# Kramers single replacement operators and their algebra

Time reversal ties the matrix elements of a one-electron operator together in pairs. Collecting the paired terms defines the Kramers single replacement operators. We construct them, derive their commutators and identify the rotations they generate. At each **Predict**, work out an answer before reading on.

## 1. Premises and notation

The one-electron space has finite dimension and is mapped into itself by the time-reversal operator $K$. This operator is antiunitary and squares to $-1$:

$$K(c\phi)=c^*K\phi,\qquad \langle K\phi|K\psi\rangle=\langle\phi|\psi\rangle^*,\qquad K^2=-1. \tag{1}$$

A one-electron operator $h$ has time parity $\tau$ if $KhK^{-1}=\tau h$. It is time-even for $\tau=+1$ and time-odd for $\tau=-1$.

> **Predict.** What is the overlap of a spinor $\phi$ with $K\phi$?

Equation (1) gives

$$\langle\phi|K\phi\rangle=\langle K\phi|K^2\phi\rangle^*=-\langle K\phi|\phi\rangle^*=-\langle\phi|K\phi\rangle,$$

so the overlap is zero. If $\psi$ is orthogonal to both $\phi$ and $K\phi$, then by (1) so is $K\psi$. We can therefore remove one pair and repeat the argument in the orthogonal complement until the space is exhausted. The result is an orthonormal basis of $n$ **Kramers pairs**,

$$\phi_{\bar p}=K\phi_p,\qquad K\phi_{\bar p}=-\phi_p,\qquad p=1,\dots,n. \tag{2}$$

Lower-case indices $p,q$ run over the $n$ pairs, and capitals $P,Q,R,S$ run over all $2n$ spinors. A bar on any index means that $K$ is applied to that spinor. A double bar is thus a minus sign, which is pulled out of the operator or matrix element that carries the index. With $\delta_{PQ}=\langle\phi_P|\phi_Q\rangle$, this convention gives

$$\delta_{\bar P\bar Q}=\delta_{PQ},\qquad \delta_{\bar PQ}=-\delta_{P\bar Q}. \tag{3}$$

The operators $P^\dagger$ and $Q$ create an electron in $\phi_P$ and annihilate one in $\phi_Q$. They obey $\{Q,P^\dagger\}=\delta_{PQ}$ and $\{P,Q\}=\{P^\dagger,Q^\dagger\}=0$. A hat marks the many-electron form of a one-electron operator:

$$\hat h=\sum_{PQ}h_{PQ}E_{PQ},\qquad E_{PQ}=P^\dagger Q,\qquad h_{PQ}=\langle\phi_P|h\phi_Q\rangle. \tag{4}$$

## 2. Relations among matrix elements

Let $h$ be Hermitian with time parity $\tau$.

> **Predict.** For a time-even $h$, is the block $h_{\bar pq}$ symmetric or antisymmetric in $p$ and $q$?

Using in turn $hK=\tau Kh$, antiunitarity and Hermiticity,

$$h_{\bar Q\bar P}=\langle K\phi_Q|hK\phi_P\rangle=\tau\langle K\phi_Q|Kh\phi_P\rangle=\tau h_{QP}^*=\tau h_{PQ}.$$

Now set $(P,Q)$ equal to $(p,q)$, $(\bar p,q)$ and $(p,\bar q)$. Each of the last two choices produces one double bar, so

$$h_{\bar q\bar p}=\tau h_{pq},\qquad h_{\bar qp}=-\tau h_{\bar pq},\qquad h_{q\bar p}=-\tau h_{p\bar q}. \tag{5}$$

The mixed blocks are antisymmetric for a time-even operator and symmetric for a time-odd one. In particular, $h_{\bar pp}=0$ for a Hermitian time-even operator: it does not couple a spinor to its own partner.

## 3. Collecting the paired terms

Written out in blocks, equation (4) reads

$$\hat h=\sum_{pq}\left(h_{pq}\,p^\dagger q+h_{\bar p\bar q}\,\bar p^\dagger\bar q+h_{\bar pq}\,\bar p^\dagger q+h_{p\bar q}\,p^\dagger\bar q\right).$$

> **Predict.** When (5) is used to combine terms, which of them acquire a factor $\tfrac12$?

In the second term, exchange the summation labels $p$ and $q$ and use the first relation in (5). The first two terms merge into

$$\sum_{pq}h_{pq}\left(p^\dagger q+\tau\,\bar q^\dagger\bar p\right).$$

Two different blocks have been joined, and no factor appears. The third term, in contrast, is related by (5) to itself. Write it as the average of the original sum and the sum with exchanged labels:

$$\sum_{pq}h_{\bar pq}\,\bar p^\dagger q=\tfrac12\sum_{pq}\left(h_{\bar pq}\,\bar p^\dagger q+h_{\bar qp}\,\bar q^\dagger p\right)=\tfrac12\sum_{pq}h_{\bar pq}\left(\bar p^\dagger q-\tau\,\bar q^\dagger p\right).$$

The same step turns the fourth term into $\tfrac12\sum_{pq}h_{p\bar q}(p^\dagger\bar q-\tau\,q^\dagger\bar p)$. The three brackets define the **Kramers single replacement operators**, with $s=\pm1$:

$$X^s_{pq}=p^\dagger q+s\,\bar q^\dagger\bar p,\qquad X^s_{\bar pq}=\bar p^\dagger q-s\,\bar q^\dagger p,\qquad X^s_{p\bar q}=p^\dagger\bar q-s\,q^\dagger\bar p. \tag{6}$$

In terms of them,

$$\boxed{\hat h=\sum_{pq}\left[h_{pq}X^\tau_{pq}+\tfrac12\left(h_{\bar pq}X^\tau_{\bar pq}+h_{p\bar q}X^\tau_{p\bar q}\right)\right]} \tag{7}$$

with unrestricted sums over $p$ and $q$. A Hermitian time-even operator is a combination of the $X^+$, and a Hermitian time-odd operator is a combination of the $X^-$.

## 4. Symmetries and counting

With the double-bar rule, the three definitions (6) are cases of one formula:

$$X^s_{PQ}=E_{PQ}+sE_{\bar Q\bar P}. \tag{8}$$

Taking the adjoint of (8), and separately replacing $(P,Q)$ by $(\bar Q,\bar P)$, gives

$$\left(X^s_{PQ}\right)^\dagger=X^s_{QP},\qquad X^s_{\bar Q\bar P}=sX^s_{PQ}. \tag{9}$$

Time reversal of a many-electron state applies $K$ to each spinor, so it bars both indices of a replacement operator. By (9) it sends $X^s_{PQ}$ to $X^s_{\bar P\bar Q}=s(X^s_{PQ})^\dagger$. The label $s$ is therefore the parity under time reversal combined with Hermitian conjugation.

> **Predict.** How many independent operators are there of each sign?

The second relation in (9) makes the operators with two barred indices redundant, leaving $n^2$ operators $X^s_{pq}$ for each sign. It also gives $X^s_{\bar qp}=-sX^s_{\bar pq}$ and $X^s_{q\bar p}=-sX^s_{p\bar q}$. Each mixed family thus has $n(n-1)/2$ members for $s=+1$ and $n(n+1)/2$ members for $s=-1$. The totals are

$$N_+=n^2+n(n-1)=n(2n-1),\qquad N_-=n^2+n(n+1)=n(2n+1). \tag{10}$$

The $4n^2$ operators $E_{PQ}$ are linearly independent, because they act on one-electron states as distinct matrix units. The $X^\pm$ span them, since $E_{PQ}=\tfrac12(X^+_{PQ}+X^-_{PQ})$. As $N_++N_-=4n^2$, the operators counted in (10) are independent too.

## 5. The commutators

One use of the anticommutation rules gives

$$E_{PQ}E_{RS}=\delta_{QR}E_{PS}-P^\dagger R^\dagger QS.$$

In the reversed product the four-operator term is $R^\dagger P^\dagger SQ$, which equals $P^\dagger R^\dagger QS$ after two exchanges. These terms cancel in the commutator:

$$[E_{PQ},E_{RS}]=\delta_{QR}E_{PS}-\delta_{PS}E_{RQ}. \tag{11}$$

> **Predict.** Which set closes under commutation, the $X^+$ or the $X^-$?

Insert (8) for two operators with signs $s$ and $t$, and apply (11) to each of the four products:

$$\begin{aligned}[X^s_{PQ},X^t_{RS}]={}&\delta_{QR}E_{PS}-\delta_{PS}E_{RQ}\\&+t\left(\delta_{Q\bar S}E_{P\bar R}-\delta_{P\bar R}E_{\bar SQ}\right)\\&+s\left(\delta_{\bar PR}E_{\bar QS}-\delta_{\bar QS}E_{R\bar P}\right)\\&+st\left(\delta_{PS}E_{\bar Q\bar R}-\delta_{QR}E_{\bar S\bar P}\right).\end{aligned}$$

The first and fourth lines combine into

$$\delta_{QR}\left(E_{PS}-stE_{\bar S\bar P}\right)-\delta_{PS}\left(E_{RQ}-stE_{\bar Q\bar R}\right).$$

With (3) and $t^2=1$, the second and third lines combine into

$$t\,\delta_{Q\bar S}\left(E_{P\bar R}+stE_{R\bar P}\right)-t\,\delta_{P\bar R}\left(E_{\bar SQ}+stE_{\bar QS}\right).$$

Each of the four brackets has the form (8) with the sign $-st$; in the last two, a double bar supplies the minus sign. Hence

$$\boxed{[X^s_{PQ},X^t_{RS}]=\delta_{QR}X^{-st}_{PS}-\delta_{PS}X^{-st}_{RQ}+t\,\delta_{Q\bar S}X^{-st}_{P\bar R}-t\,\delta_{P\bar R}X^{-st}_{\bar SQ}} \tag{12}$$

The signs follow this pattern:

| First operator | Second operator | Commutator is a combination of |
|---|---|---|
| $X^-$ | $X^-$ | $X^-$ |
| $X^-$ | $X^+$ | $X^+$ |
| $X^+$ | $X^+$ | $X^-$ |

The $X^-$ close, so their complex combinations form a Lie algebra of dimension $n(2n+1)$. The $X^+$ do not close for $n\ge2$, since (12) gives $[X^+_{11},X^+_{12}]=X^-_{12}$.

## 6. Rotations that preserve Kramers pairs

A unitary transformation $U$ defines new spinors $\phi'_Q=\sum_P\phi_PU_{PQ}$. We call it Kramers-preserving if the new spinors again satisfy (2). This requires $UK\phi_Q=KU\phi_Q$ for every $Q$, that is, $UK=KU$.

Order the basis with all unbarred spinors first. By (1) and (2), $K$ acts on a column of coefficients as $c\mapsto Jc^*$, where

$$J=\begin{pmatrix}0&-1_n\\1_n&0\end{pmatrix}$$

and $1_n$ is the $n\times n$ unit matrix. The condition becomes $UJ=JU^*$. Multiplying from the right by $U^{\mathsf T}$ and using $U^*U^{\mathsf T}=1$ gives the equivalent form

$$UJU^{\mathsf T}=J. \tag{13}$$

The unitary matrices that satisfy (13) are, by definition, the unitary symplectic group $\mathrm{USp}(2n)$.

If $\kappa$ is anti-Hermitian and commutes with $K$, then $e^\kappa$ is unitary. It also commutes with $K$, because the exponential series has real coefficients, and so it belongs to the group.

Conversely, let $U$ belong to the group. If $Uv=e^{i\omega}v$, then $UKv=e^{-i\omega}Kv$. Thus $K$ exchanges the eigenspaces of complex-conjugate eigenvalues. It maps the eigenspaces of $+1$ and $-1$ into themselves, and these have Kramers bases by Section 1. So $U$ has an orthonormal eigenbasis of pairs $v_k,Kv_k$. Defining $\kappa v_k=i\omega_kv_k$ and $\kappa Kv_k=-i\omega_kKv_k$ gives an anti-Hermitian, time-even $\kappa$ with $U=e^\kappa$.

> **Predict.** The generator $\kappa$ is time-even. Is $\hat\kappa$ built from the $X^+$ or from the $X^-$?

Equation (7) was derived for Hermitian operators, so it must be applied to $i\kappa$. Because $K$ reverses the sign of $i$, this Hermitian operator is time-odd, and the $X^-$ appear. Write $a_{pq}=\kappa_{pq}$ and $b_{pq}=\kappa_{\bar pq}$. Equation (5) makes $b$ symmetric, while anti-Hermiticity gives $a^\dagger=-a$ and $\kappa_{p\bar q}=-b_{qp}^*=-b_{pq}^*$. Therefore

$$\boxed{\hat\kappa=\sum_{pq}\left[a_{pq}X^-_{pq}+\tfrac12\left(b_{pq}X^-_{\bar pq}-b_{pq}^*X^-_{p\bar q}\right)\right],\qquad a^\dagger=-a,\quad b^{\mathsf T}=b.} \tag{14}$$

Any such $a$ and $b$ are allowed, since the matrix

$$\kappa=\begin{pmatrix}a&-b^*\\b&a^*\end{pmatrix}$$

is then anti-Hermitian and satisfies $\kappa J=J\kappa^*$. The anti-Hermitian $a$ contains $n^2$ real parameters, and the complex symmetric $b$ contains $n(n+1)$. **The anti-Hermitian combinations of the $X^-$ generate $\mathrm{USp}(2n)$, with $n(2n+1)$ real parameters.**

By (11), the commutator of two hatted operators is the hatted commutator of their matrices. Applied term by term to

$$e^{-\hat\kappa}\hat he^{\hat\kappa}=\hat h-[\hat\kappa,\hat h]+\tfrac12[\hat\kappa,[\hat\kappa,\hat h]]-\dots,$$

this shows that the transformed operator has the matrix $U^\dagger hU$, which is $h$ in the new basis. If $\hat h$ is a combination of the $X^+$, so is each term of the series, by (12).

These results hold for any number of electrons, given a finite orthonormal basis closed under a time reversal that satisfies (1).

## 7. Illustration: a model p shell of Tl

Model the p shell of Tl by six spinors with one common real radial function, so that $n=3$. By (10) there are 15 operators $X^+$ and 21 operators $X^-$. The Kramers-preserving group $\mathrm{USp}(6)$ has 21 of the 36 real parameters of a general unitary rotation.

Take the one-electron Hamiltonian

$$h=\frac\zeta2\,\boldsymbol\ell\cdot\boldsymbol\sigma+\Delta\,\Pi_0=\frac\zeta2\left(\ell_z\sigma_z+\ell_+\sigma_-+\ell_-\sigma_+\right)+\Delta\,\Pi_0.$$

Here $\boldsymbol\ell$ is the orbital angular momentum in units of $\hbar$, $\boldsymbol\sigma$ denotes the Pauli matrices, and $\Pi_0$ projects on the orbital $Y_{10}$. The ladder operators are $\ell_\pm=\ell_x\pm i\ell_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$. We assume a spin–orbit constant $\zeta$ of 0.6 eV and an axial field parameter $\Delta$ of 0.2 eV, so the numbers below belong to the model.

Let $K$ be complex conjugation followed by $-i\sigma_y$, so that the spin functions obey $K\alpha=\beta$ and $K\beta=-\alpha$. It reverses both $\boldsymbol\ell$ and $\boldsymbol\sigma$ and commutes with $\Pi_0$, which makes $h$ time-even. With Condon–Shortley phases, $Y_{1m}^*=(-1)^mY_{1,-m}$, and the pairs are:

| $p$ | $\phi_p$ | $\phi_{\bar p}$ |
|---|---|---|
| 1 | $Y_{11}\alpha$ | $-Y_{1,-1}\beta$ |
| 2 | $Y_{1,-1}\alpha$ | $-Y_{11}\beta$ |
| 3 | $Y_{10}\alpha$ | $Y_{10}\beta$ |

The diagonal elements are $h_{11}=\zeta/2$, $h_{22}=-\zeta/2$ and $h_{33}=\Delta$. Since $\ell_+Y_{1m}=\sqrt2\,Y_{1,m+1}$ for $m=-1,0$, the nonzero couplings are

$$h_{\bar32}=h_{2\bar3}=g,\qquad h_{\bar23}=h_{3\bar2}=-g,\qquad g=\zeta/\sqrt2,$$

with the antisymmetry required by (5). In (7) each coupling term occurs twice, which cancels the factor $\tfrac12$:

$$\hat h=\frac\zeta2X^+_{11}+\mu\left(X^+_{22}+X^+_{33}\right)+d\,Z+g\,V,$$

$$Z=X^+_{33}-X^+_{22},\qquad V=X^+_{2\bar3}-X^+_{\bar23},\qquad \mu=\frac\Delta2-\frac\zeta4,\qquad d=\frac\Delta2+\frac\zeta4.$$

> **Predict.** Which generator can remove the coupling $V$ while preserving the pairs?

Choose the $X^-$ operators with the same indices as $V$. Setting $b_{23}=b_{32}=-\theta$ in (14), with $\theta$ real and all other parameters zero, gives

$$\hat\kappa=\theta G,\qquad G=X^-_{2\bar3}-X^-_{\bar23}.$$

Equation (12) yields

$$[X^-_{\bar23},X^+_{33}]=-[X^-_{\bar23},X^+_{22}]=X^+_{\bar23},\qquad [X^-_{\bar23},X^+_{2\bar3}]=Z,\qquad [X^-_{\bar23},X^+_{\bar23}]=0.$$

These relations and their adjoints give $\tfrac12[G,Z]=V$ and $\tfrac12[G,V]=-Z$, and show that $G$ commutes with $X^+_{22}+X^+_{33}$. It also commutes with $X^+_{11}$, with which it shares no pair index. The commutator series then sums to

$$e^{-\theta G}Ze^{\theta G}=Z\cos2\theta-V\sin2\theta,\qquad e^{-\theta G}Ve^{\theta G}=V\cos2\theta+Z\sin2\theta.$$

The coefficient of $V$ in the transformed Hamiltonian is $g\cos2\theta-d\sin2\theta$, which vanishes for $\tan2\theta=g/d$. Taking $0<2\theta<\pi/2$, the coefficient of $Z$ becomes $r=\sqrt{d^2+g^2}$, and

$$e^{-\theta G}\hat he^{\theta G}=\frac\zeta2X^+_{11}+(\mu-r)X^+_{22}+(\mu+r)X^+_{33}.$$

Each $X^+_{pp}=p^\dagger p+\bar p^\dagger\bar p$ counts the electrons in one pair, so each coefficient is a doubly degenerate one-electron level.

The levels $\mu\pm r$ avoid each other at $\Delta=-\zeta/2$, where the diagonal elements $h_{22}$ and $h_{33}$ cross and the coupling leaves a gap of $2g$. The plot shows these two elements and the three levels against $\Delta$ at fixed $\zeta$, all in units of $\zeta$. Pair 1 is coupled to neither of the others, so its level stays at $\zeta/2$ and is crossed by that of pair 3 at $\Delta=0$.

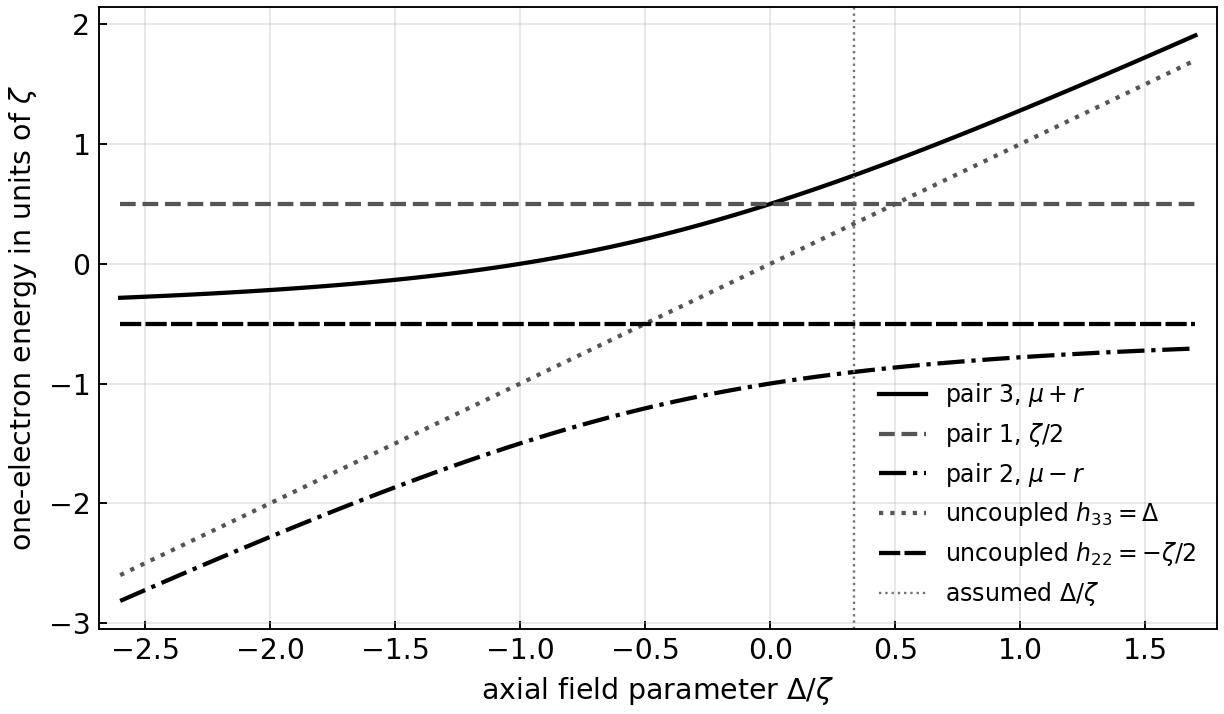

With the assumed parameters, $\mu$ is −0.0500 eV, $d$ is 0.250 eV, $g$ is 0.424 eV and $r$ is 0.492 eV. The rotation angle $\theta$ is 0.519 rad, and the levels are:

| Pair | Level | Energy (eV) |
|---|---|---|
| 2 | $\mu-r$ | −0.542 |
| 1 | $\zeta/2$ | 0.300 |
| 3 | $\mu+r$ | 0.442 |

The lowest pair consists of

$$\phi'_2=\cos\theta\,\phi_2-\sin\theta\,\phi_{\bar3},\qquad \phi'_{\bar2}=\cos\theta\,\phi_{\bar2}+\sin\theta\,\phi_3.$$

> **Predict.** Is the second of these spinors still the time reverse of the first?

It is, because $K\phi_2=\phi_{\bar2}$ and $K\phi_{\bar3}=-\phi_3$. The rotation has mixed barred with unbarred spinors, giving each partner a $Y_{10}$ weight $\sin^2\theta$ of 0.246, and the two remain a Kramers pair at −0.542 eV.